# Critical thickness for partial dislocations and stacking faults

A film under tension can relax by slip of a partial dislocation, which leaves a stacking fault behind it. The lone partial extends across the film when the film is thicker than

$$h_c=\frac{T_p\sin\varphi}{\tau b_p-\gamma},\qquad \tau b_p>\gamma .$$

If $\tau b_p\le\gamma$, no thickness permits this kind of relaxation. The symbols are:

- $h$: film thickness.
- $\varphi$: angle between the glide plane and the film–substrate interface.
- $b_p$: length of the Burgers vector of the partial.
- $\tau$: shear stress of the unrelaxed film, resolved on the glide plane along that Burgers vector.
- $\gamma$: energy of the stacking fault per area.
- $T_p>0$: energy per length of the partial lying at the interface. It includes the core, the elastic field of the line with the effect of the free surface, and the step that slip leaves on the surface. It excludes the fault energy.

## Geometry and resolved stress

Take a (001) film with the zinc-blende structure on a thick substrate. Let $z$ point out of the film, with the interface at $z=0$ and the free surface at $z=h$. Let $x$ lie along $[110]$ and $y$ along $[\bar110]$. The film carries equal in-plane tension in both directions, so $\sigma_{xx}=\sigma_{yy}=\sigma>0$ and all other stress components vanish.

The glide plane is (111). It meets the interface along $y$. In the axes $(x,y,z)$ its unit normal $\mathbf n$ and its downhill direction $\mathbf d$ are

$$\mathbf n=(\sin\varphi,0,\cos\varphi),\qquad \mathbf d=(\cos\varphi,0,-\sin\varphi),$$

with $\cos\varphi=1/\sqrt3$ and $\sin\varphi=\sqrt{2/3}$. The direction $\mathbf d$ is $[11\bar2]$.

**Convention.** The Burgers vector $\mathbf b$ is the displacement of the material on the side to which $\mathbf n$ points, relative to the material on the other side.

The partial considered here has $\mathbf b=\frac a6[11\bar2]=b_p\mathbf d$, where $a$ is the lattice constant and $b_p=a/\sqrt6$. Its interface line runs along $y$, perpendicular to $\mathbf b$, so it is an edge line. The resolved stress is

$$\tau=\mathbf n\cdot\boldsymbol\sigma\,\mathbf d=\sigma\sin\varphi\cos\varphi=\frac{\sqrt2}{3}\,\sigma .$$

It is positive in tension, so the stress does positive work during this slip.

The stacking sequence shows which fault is produced. Let each letter stand for one double layer of the (111) stack $ABCABC\ldots$ The lattice vector $\frac a2[110]$ leads from one double layer to the next. Removing its component along $[111]$ leaves the sideways offset

$$\frac a2[110]-\frac a3[111]=\frac a6[11\bar2].$$

Slip by $\mathbf b$ therefore turns $B$ into $C$, $C$ into $A$ and $A$ into $B$ above the cut:

$$ABCA\,|\,BCAB\quad\longrightarrow\quad ABCA\,|\,CABC .$$

One $B$ layer is missing from the sequence. This is the intrinsic stacking fault, and $\gamma$ is its energy per area. Slip by $-\mathbf b$ would put $A$ on $A$, which is a different fault. The sign of the film stress therefore matters: tension drives this partial in the sense that makes the intrinsic fault.

## Derivation 1: forces on a threading segment

Consider one partial that comes down from the free surface through the film, reaches the interface and then runs along it. The part inside the film is the threading segment. When it moves by $\delta y$, it lengthens the interface line by $\delta y$ and widens the faulted strip by the same amount.

**Step 1: driving force.** The Peach–Koehler force on a line element is

$$d\mathbf F=(\boldsymbol\sigma\mathbf b)\times d\mathbf r .$$

The line sense is chosen so that the line direction, crossed with the direction of advance into unslipped crystal, points along $\mathbf n$. For advance along $+y$ the sense is down the threading segment, because $\mathbf d\times\hat{\mathbf y}=\mathbf n$.

The product of stress and Burgers vector is

$$\boldsymbol\sigma\mathbf b=(\sigma b_p\cos\varphi,\,0,\,0).$$

The $y$ component of the force on an element is therefore $dF_y=-\sigma b_p\cos\varphi\,dz$. Integrate from the surface down to the interface:

$$F_{\text{drive}}=-\sigma b_p\cos\varphi\int_h^0dz=\sigma b_p h\cos\varphi=\frac{\tau b_p h}{\sin\varphi}.$$

The last step uses $\sigma\cos\varphi=\tau/\sin\varphi$. The shape of the threading segment has dropped out, since only $dz$ enters. A curved segment feels the same total force along $y$ as a straight one.

**Step 2: drag of the fault.** Measured along the slope of the glide plane, the film has width $h/\sin\varphi$. An advance $\delta y$ creates the fault area $h\,\delta y/\sin\varphi$ and costs the energy $\gamma h\,\delta y/\sin\varphi$. The corresponding force is

$$F_{\text{fault}}=\frac{\gamma h}{\sin\varphi},$$

directed against the advance.

**Step 3: drag of the new interface line.** The advance also adds the length $\delta y$ of interface partial, at the cost $T_p\,\delta y$. The second opposing force is $T_p$. The threading segment keeps its shape as it moves, so its own energy does not change and adds no further force.

**Step 4: balance.** The net force along the direction of advance is

$$F=\frac{(\tau b_p-\gamma)\,h}{\sin\varphi}-T_p .$$

The partial extends if $F>0$. For $\tau b_p>\gamma$ this means

$$h>h_c=\frac{T_p\sin\varphi}{\tau b_p-\gamma}.$$

For $\tau b_p\le\gamma$ the first term is zero or negative at every $h$, while $-T_p$ is negative. Then $F<0$ at every thickness.

## Derivation 2: energy of a film with an array of faults

This route has no threading segment and no force on a dislocation. It compares the energy of a coherent film with that of a film that contains long, parallel, faulted partials. Let $\rho$ be their number per length along $x$, so that their spacing is $1/\rho$.

**Step 1: elastic energy of the film.** Let $\mu$ be the shear modulus and $\nu$ Poisson's ratio of an isotropic film, with in-plane elastic strains $e_x$ and $e_y$. The surface is free, so $\sigma_{zz}=0$, which gives $e_z=-\nu(e_x+e_y)/(1-\nu)$. Inserting $e_z$ into the isotropic energy density

$$u=\mu(e_x^2+e_y^2+e_z^2)+\frac{\mu\nu}{1-2\nu}(e_x+e_y+e_z)^2$$

gives

$$u=\frac{\mu}{1-\nu}\left(e_x^2+e_y^2+2\nu e_xe_y\right).$$

In the coherent film $e_x=e_y=\varepsilon$, where $\varepsilon>0$ is the misfit strain that stretches the film to fit the substrate. The stress is

$$\sigma=\left.\frac{\partial u}{\partial e_x}\right|_{e_x=e_y=\varepsilon}=\frac{2\mu(1+\nu)}{1-\nu}\,\varepsilon .$$

**Step 2: strain taken up by slip.** Over a length $L$ along $x$, the film must extend by $\varepsilon L$ to match the substrate. Each slipped plane supplies the horizontal displacement $b_p\cos\varphi$, and there are $\rho L$ of them. Elastic stretching supplies the rest. The mean elastic strains are

$$e_x=\varepsilon-\rho b_p\cos\varphi,\qquad e_y=\varepsilon .$$

The local strain fields of the lines have zero mean once this average is separated off. Their cross term with the uniform strain integrates to zero. Their own energy is counted in $T_p$.

**Step 3: total energy per interface area.** Each line contributes its line energy and a fault of width $h/\sin\varphi$:

$$W(\rho)=\frac{\mu h}{1-\nu}\left(e_x^2+e_y^2+2\nu e_xe_y\right)+\rho\left(T_p+\frac{\gamma h}{\sin\varphi}\right).$$

**Step 4: first faults.** Differentiate at fixed $h$ and set $\rho=0$:

$$W'(0)=-\sigma h b_p\cos\varphi+T_p+\frac{\gamma h}{\sin\varphi}.$$

The first faults lower the energy if $W'(0)<0$, which is the condition

$$h\left(\sigma b_p\cos\varphi-\frac{\gamma}{\sin\varphi}\right)>T_p .$$

Multiply by $\sin\varphi$ and use $\tau=\sigma\sin\varphi\cos\varphi$:

$$(\tau b_p-\gamma)\,h>T_p\sin\varphi .$$

This is the same critical thickness. If $\tau b_p\le\gamma$, the left side is not positive and the inequality has no solution.

**Step 5: the minimum beyond $h_c$.** With $T_p$ independent of $\rho$, the second derivative is

$$W''=\frac{2\mu h b_p^2\cos^2\varphi}{1-\nu}>0 .$$

The energy is a convex parabola in $\rho$. For $h\le h_c$ its lowest value in the range $\rho\ge0$ is at $\rho=0$. For $h>h_c$ the minimum lies at $\rho^*=-W'(0)/W''$, or

$$\rho^*=\frac{(1-\nu)(\tau b_p-\gamma)}{2\mu b_p^2\sin\varphi\cos^2\varphi}\left(1-\frac{h_c}{h}\right).$$

The density of faults grows continuously from zero at $h_c$. Here $\tau$ remains the stress of the unrelaxed film.

## What each route assumes

| | Force on the threading segment | Energy of the array |
|---|---|---|
| Starting object | one partial that already threads the film | long straight partials along $y$ |
| Stress or strain | uniform stress $\sigma$ is given | linear isotropic elasticity links $\sigma$ to $\varepsilon$ |
| Substrate | enters through $T_p$ | fixes the mean in-plane length of the film |
| Line energy | $T_p$ of an isolated interface line | the same $T_p$ for every line |
| Resistance to glide | no lattice friction | not needed, since only states are compared |
| Meaning of $h_c$ | an existing threading segment starts to move | the coherent film stops being the lowest-energy state |

Both routes assume a uniform fault energy and one active glide plane orientation. Neither includes the energy barrier for creating a new dislocation loop. The density $\rho^*$ needs the extra premise that $T_p$ does not change with spacing.

## A model layer

The following numbers belong to a model zinc-blende layer. Its assumed parameters are:

- lattice constant $a$ = 0.56 nm
- shear modulus $\mu$ = 40 GPa
- Poisson's ratio $\nu$ = 0.25
- fault energy $\gamma$ = 0.05 J/m²
- line energy $T_p$ = 6 eV/nm, taken as constant

The partial has $b_p$ = 0.229 nm. The stress below which faulted relaxation is impossible is $\gamma/b_p$ = 0.219 GPa. Through $\tau=\sigma\sin\varphi\cos\varphi$ and the relation between $\sigma$ and $\varepsilon$, this corresponds to a misfit strain of 0.348 %.

At a misfit strain of 1 %, the steps are:

1. The film stress is $\sigma$ = 1.33 GPa.
2. The resolved stress is $\tau$ = 0.629 GPa.
3. The work per slipped area is $\tau b_p$ = 0.144 J/m².
4. After payment for the fault, 0.0937 J/m² remains.
5. The critical thickness is $h_c$ = 8.38 nm.

At twice this thickness, the energy minimum of the second derivation has a fault spacing $1/\rho^*$ of 32.4 nm.

## Does the partial or the perfect dislocation come first?

A second partial with Burgers vector $\frac a6[2\bar1\bar1]$ on the same plane removes the fault, because

$$\frac a6[11\bar2]+\frac a6[2\bar1\bar1]=\frac a2[10\bar1]$$

is a lattice vector. The work of the film stress per slipped area is $\mathbf n\cdot\boldsymbol\sigma\mathbf b$. For the second partial it is half as large as for the first, so the perfect dislocation gains $\frac32\tau b_p$ per area. It leaves no fault. With line energy $T_f$, the force balance gives its critical thickness

$$h_f=\frac{2\,T_f\sin\varphi}{3\,\tau b_p}.$$

The faulted partial has the smaller critical thickness if $h_c<h_f$. For $\tau b_p>\gamma$, cross-multiplication gives

$$\gamma<\tau b_p\left(1-\frac{3T_p}{2T_f}\right).$$

A low fault energy and a high stress both favour the partial. For an assumed ratio $T_f/T_p$ = 2.8, the two thicknesses are equal at a misfit strain of 0.749 %. The table lists the model's values.

| Misfit strain (%) | $\tau$ (GPa) | $h_c$, partial (nm) | $h_f$, perfect (nm) |
|---|---|---|---|
| 0.5 | 0.314 | 35.9 | 20.4 |
| 1 | 0.629 | 8.38 | 10.2 |
| 1.5 | 0.943 | 4.74 | 6.80 |
| 2 | 1.26 | 3.31 | 5.10 |

In the first row the perfect dislocation has the smaller critical thickness. In the other rows the partial does.

The curve for the partial falls more steeply with misfit strain than the curve for the perfect dislocation, and crosses it at 0.749 %. Plotted are $h_c$ and $h_f$ of the model layer, with $\gamma$ = 0.05 J/m², $T_p$ = 6 eV/nm and $T_f/T_p$ = 2.8 held fixed, as are the lattice and elastic constants. Towards low strain $h_c$ climbs steeply, because it diverges at 0.348 %, where $\tau b_p=\gamma$.

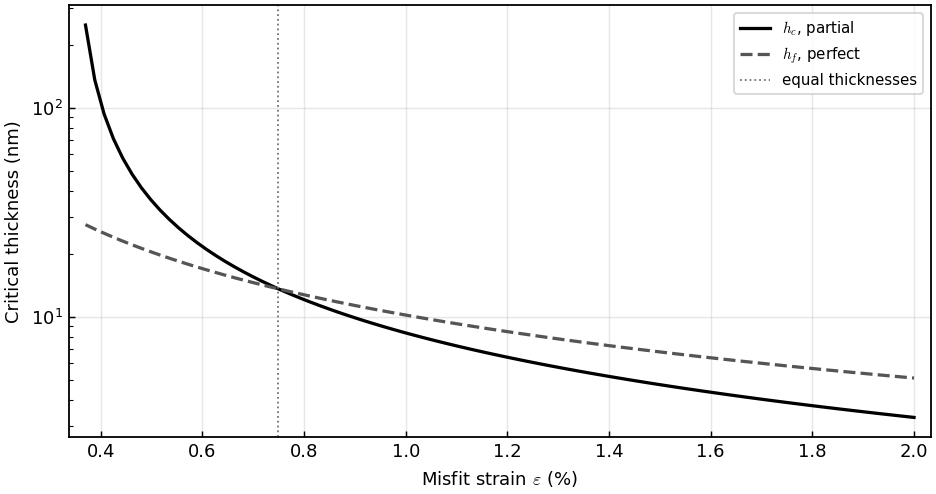

## Working backwards from a required thickness

Suppose the layer must be 5 nm thick. Solving the two critical conditions for the strain gives one upper limit for each mechanism. With $\tau=K\varepsilon$ and

$$K=\frac{2\mu(1+\nu)}{1-\nu}\sin\varphi\cos\varphi,$$

the limits are

$$\varepsilon_p=\frac{1}{Kb_p}\left(\gamma+\frac{T_p\sin\varphi}{h}\right),\qquad
\varepsilon_f=\frac{2T_f\sin\varphi}{3Kb_ph}.$$

For the model layer, $\varepsilon_p$ = 1.44 % and $\varepsilon_f$ = 2.04 %. The smaller value sets the limit, so here the faulted partial decides.

## When the line energy depends on thickness

Both derivations vary the length or number of lines at fixed $h$. A thickness-dependent $T_p(h)$ can therefore be inserted directly, and the formula for $h_c$ becomes an equation to solve. Adopt the logarithmic law for an edge line,

$$T_p(h)=A\ln\frac{\beta h}{b_p},\qquad A=\frac{\mu b_p^2}{4\pi(1-\nu)},$$

where $\beta$ is a core parameter. Define

$$\ell=\frac{A\sin\varphi}{\tau b_p-\gamma},\qquad s=\frac h\ell,\qquad q=\frac{\beta\ell}{b_p}.$$

The condition for extension becomes

$$s-\ln(qs)>0 .$$

Use the law for $h\ge\ell$, that is $s\ge1$. The left side has the derivative $1-1/s$, which is positive for $s>1$. At $s=1$ the left side equals $1-\ln q$, which is negative if $q>e$, where $e$ is the base of the natural logarithm. In that case there is one critical thickness in the range.

With an assumed $\beta$ = 4 and the strain of 1 %, the model has $\ell$ = 1.93 nm and $q$ = 33.8. The root is $s$ = 5.16, so the critical thickness is 9.98 nm. The threshold $\tau b_p>\gamma$ is unchanged, because $T_p(h)$ is positive throughout the range used.